# Coaxial via at 77 GHz: surface resistances and minimum-loss core radius

## Question (20 marks)

A model coaxial through-silicon via has a round metal core of radius $a$, a concentric metal shield of inner radius $b$ and a nonmagnetic polymer filling. Three vias share $b=$ 75 µm and the same materials. The readings below are made for this exercise and rounded as data are. They refer to 77 GHz; $\alpha_c$ is the conductor part of the attenuation constant, with the filling's part already subtracted.

| Via | $a$ (µm) | $\alpha_c$ (Np/m) |
|---|---|---|
| 1 | 50 | 16.1 |
| 2 | 15 | 8.69 |
| 3 | 25 | 8.91 |

Each $\alpha_c$ has a relative standard uncertainty $s=$ 1 %. The phase constant of via 3 is $\beta_3=$ 2630 rad/m, with standard uncertainty 10 rad/m. All errors are independent; the radii and the frequency are taken as free of error.

(a) Derive $\alpha_c$ as a function of $x=b/a$. (5 marks)

(b) Infer the relative permittivity $\varepsilon_r$ of the filling, the surface resistances $R_a$ (core) and $R_b$ (shield), and $k=R_b/R_a$. Use vias 1 and 2 for $k$, and via 3 as a check. (6 marks)

(c) Find the core radius of least conductor loss at this $b$. (4 marks)

(d) Derive the uncertainties of the results. (5 marks)

## Solution

**Premises and conventions.** Fields vary as $e^{i\omega t-\gamma z}$ with $\gamma=\alpha+i\beta$, and amplitudes are peak values. The via carries the TEM mode. Both metals are smooth, homogeneous, nonmagnetic and many skin depths thick, and each surface has the planar surface impedance $(1+i)R_s$. Losses are kept to first order.

### (a) Conductor attenuation

A core current $I$ gives the magnetic field $H=I/(2\pi r)$ in the filling. The power lost per unit length in the two surfaces is

$$P'=\tfrac12R_a\frac{I^2}{2\pi a}+\tfrac12R_b\frac{I^2}{2\pi b}.$$

With the wave impedance $\eta=\mu_0c/\sqrt{\varepsilon_r}$, the transmitted power is

$$P=\int_a^b\tfrac12\eta H^2\,2\pi r\,dr=\frac{\eta I^2}{4\pi}\ln\frac ba.$$

Since power decays at twice the rate of amplitude, $\alpha_c=P'/(2P)$, so

$$\boxed{\alpha_c=A\,\frac{x+k}{\ln x}},\qquad A=\frac{R_a}{2\eta b},\qquad k=\frac{R_b}{R_a}.$$

### (b) Inference of the parameters

**Permittivity.** Let $L'$ and $C'$ be the inductance and capacitance per length without metal loss, and $R'$ the series resistance per length. The surface impedance adds $(1+i)R'$ to the series impedance, hence

$$\gamma=i\omega\sqrt{C'\left[L'+(1-i)R'/\omega\right]}\simeq i\beta_0+(1+i)\alpha_c,$$

with $\beta_0=\omega\sqrt{L'C'}=\omega\sqrt{\varepsilon_r}/c$ and $\alpha_c=\tfrac12R'\sqrt{C'/L'}$. The metal therefore raises the phase constant by $\alpha_c$. A loss tangent $\tan\delta$ of the filling adds $\tfrac12\beta_0\tan\delta$ to $\alpha$ and, to first order, nothing to $\beta$. Thus

$$\beta_0=\beta_3-\alpha_{c,3}=2621\ \text{rad/m},\qquad \varepsilon_r=\left(\frac{c\beta_0}{\omega}\right)^2=2.64.$$

**Resistance ratio.** Define $y_i=\alpha_{c,i}\ln x_i$. The result of (a) becomes the straight line $y_i=A(x_i+k)$. Vias 1 and 2, with $x_1=$ 1.5 and $x_2=$ 5.0, give

$$A=\frac{y_2-y_1}{x_2-x_1}=2.13\ \text{m}^{-1},\qquad k=\frac{x_2y_1-x_1y_2}{y_2-y_1}=1.56.$$

**Surface resistances.** From $R_a=2\eta bA$ and $R_b=kR_a$,

$$R_a=0.0741\ \Omega,\qquad R_b=0.1159\ \Omega.$$

**Check of the skin-effect premise.** For a planar metal surface $R_s=\omega\mu_0\delta_s/2$, where $\delta_s$ is the skin depth. The core has $\delta_s=$ 0.24 µm and the shield 0.38 µm. Both are below one twentieth of the smallest core radius.

**Check with via 3.** The line predicts $\alpha_{c,3}=$ 8.85 Np/m. The reading differs from it by 0.06 Np/m, which is less than the standard uncertainty of this difference, 0.11 Np/m, found in (d).

### (c) Core radius of least loss

At fixed $b$, $A$ and $k$ do not depend on $a$. Differentiation gives

$$\frac{d\alpha_c}{dx}=\frac{A}{\ln^2x}\left(\ln x-1-\frac kx\right).$$

For $x>1$ the bracket rises steadily, since its derivative is $1/x+k/x^2>0$. It starts at $-1-k$ and grows without bound, so it has one zero, and this is the global minimum:

$$\boxed{\ln x_*=1+\frac{k}{x_*}}.$$

Put $w=k/x_*$. Then $x_*=e^{1+w}$ and $we^w=k/e$, so with the principal Lambert function $W$

$$x_*=e^{1+W(k/e)}=4.01,\qquad a_*=\frac b{x_*}=18.7\ \text{µm}.$$

The condition also reads $x_*+k=x_*\ln x_*$, so the least attenuation is $\alpha_{\min}=Ax_*=$ 8.55 Np/m.

The permittivity does not enter the condition. The filling's loss $\tfrac12\beta_0\tan\delta$ does not depend on $a$, so the same ratio minimises the total loss to first order. Equal surface resistances, $k=1$, would give $x_*=$ 3.59. In the present via that ratio would raise $\alpha_c$ by 0.47 % above its minimum.

The plot below shows $\alpha_c$ from (a) against the core radius, with the inferred $A$ and $k$ held fixed at $b=$ 75 µm and 77 GHz, together with the three readings. The curve passes through vias 1 and 2 by construction, and via 3 lies close to it. The minimum at $a_*$ is shallow and falls between the core radii of vias 2 and 3, while the thick core of via 1 lies far up the steep side.

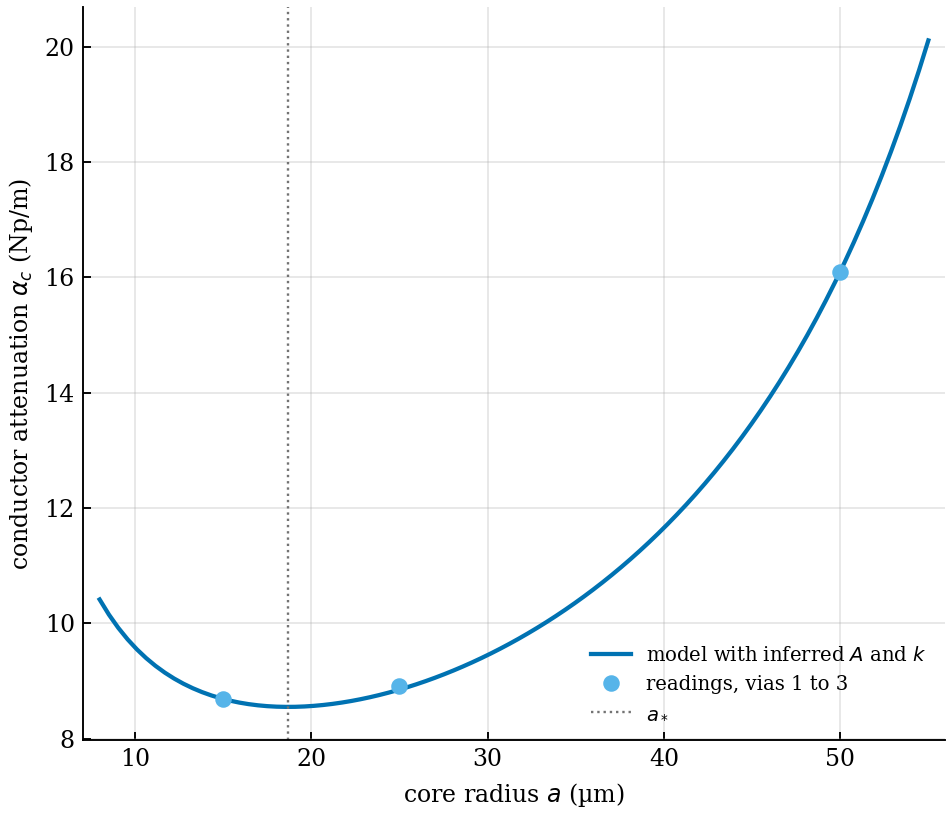

### (d) Propagation of errors

Let $\delta_i$ be the relative error of $\alpha_{c,i}$, which is also that of $y_i$. Differentiating the formula for $k$ and inserting $y_i=A(x_i+k)$ gives

$$dk=\frac{(x_1+k)(x_2+k)}{x_2-x_1}\,(\delta_1-\delta_2).$$

A scale error common to both readings cancels. Independent errors of size $s$ give

$$\sigma_k=\sqrt2\,s\,\frac{(x_1+k)(x_2+k)}{x_2-x_1}.$$

Writing the minimum condition as $x_*\ln x_*-x_*=k$ and differentiating gives $\ln x_*\,dx_*=dk$. Hence

$$\sigma_{x_*}=\frac{\sigma_k}{\ln x_*},\qquad \sigma_{a_*}=a_*\frac{\sigma_{x_*}}{x_*}.$$

For the permittivity, $\sigma_{\beta_0}^2=\sigma_{\beta_3}^2+(s\alpha_{c,3})^2$ and $\sigma_{\varepsilon_r}=2\varepsilon_r\sigma_{\beta_0}/\beta_0$. Because $\eta\propto1/\beta_0$, the surface resistances obey

$$\frac{dR_a}{R_a}=\frac{(x_2+k)\delta_2-(x_1+k)\delta_1}{x_2-x_1}-\frac{d\beta_0}{\beta_0},$$

$$\frac{dR_b}{R_b}=\frac{x_2(x_1+k)\delta_1-x_1(x_2+k)\delta_2}{k(x_2-x_1)}-\frac{d\beta_0}{\beta_0}.$$

The three errors in each line are independent, so their contributions add in quadrature.

An attenuation predicted at a fixed $x$ follows from $y=(1-t)y_1+ty_2$ with $t=(x-x_1)/(x_2-x_1)$. Its uncertainty is

$$\sigma_\alpha=\frac{s}{\ln x}\sqrt{(1-t)^2y_1^2+t^2y_2^2}.$$

For the check with via 3, $\sigma_\alpha$ at $x_3$ is combined in quadrature with $s\alpha_{c,3}$. At $x_*$ the slope $d\alpha_c/dx$ vanishes, so the shift of $x_*$ adds nothing to first order, and the same formula gives the uncertainty of $\alpha_{\min}$.

| Quantity | Value | Standard uncertainty |
|---|---|---|
| $\varepsilon_r$ | 2.64 | 0.02 |
| $R_a$ (Ω) | 0.0741 | 0.0016 |
| $R_b$ (Ω) | 0.1159 | 0.0039 |
| $k$ | 1.56 | 0.08 |
| $x_*$ | 4.01 | 0.06 |
| $a_*$ (µm) | 18.7 | 0.3 |
| $\alpha_{\min}$ (Np/m) | 8.55 | 0.07 |

The inferred $k$ exceeds 1 by more than five standard uncertainties. Within the model, the readings therefore exclude equal surface resistances at that level, and the least-loss core is thinner than the one for $k=1$.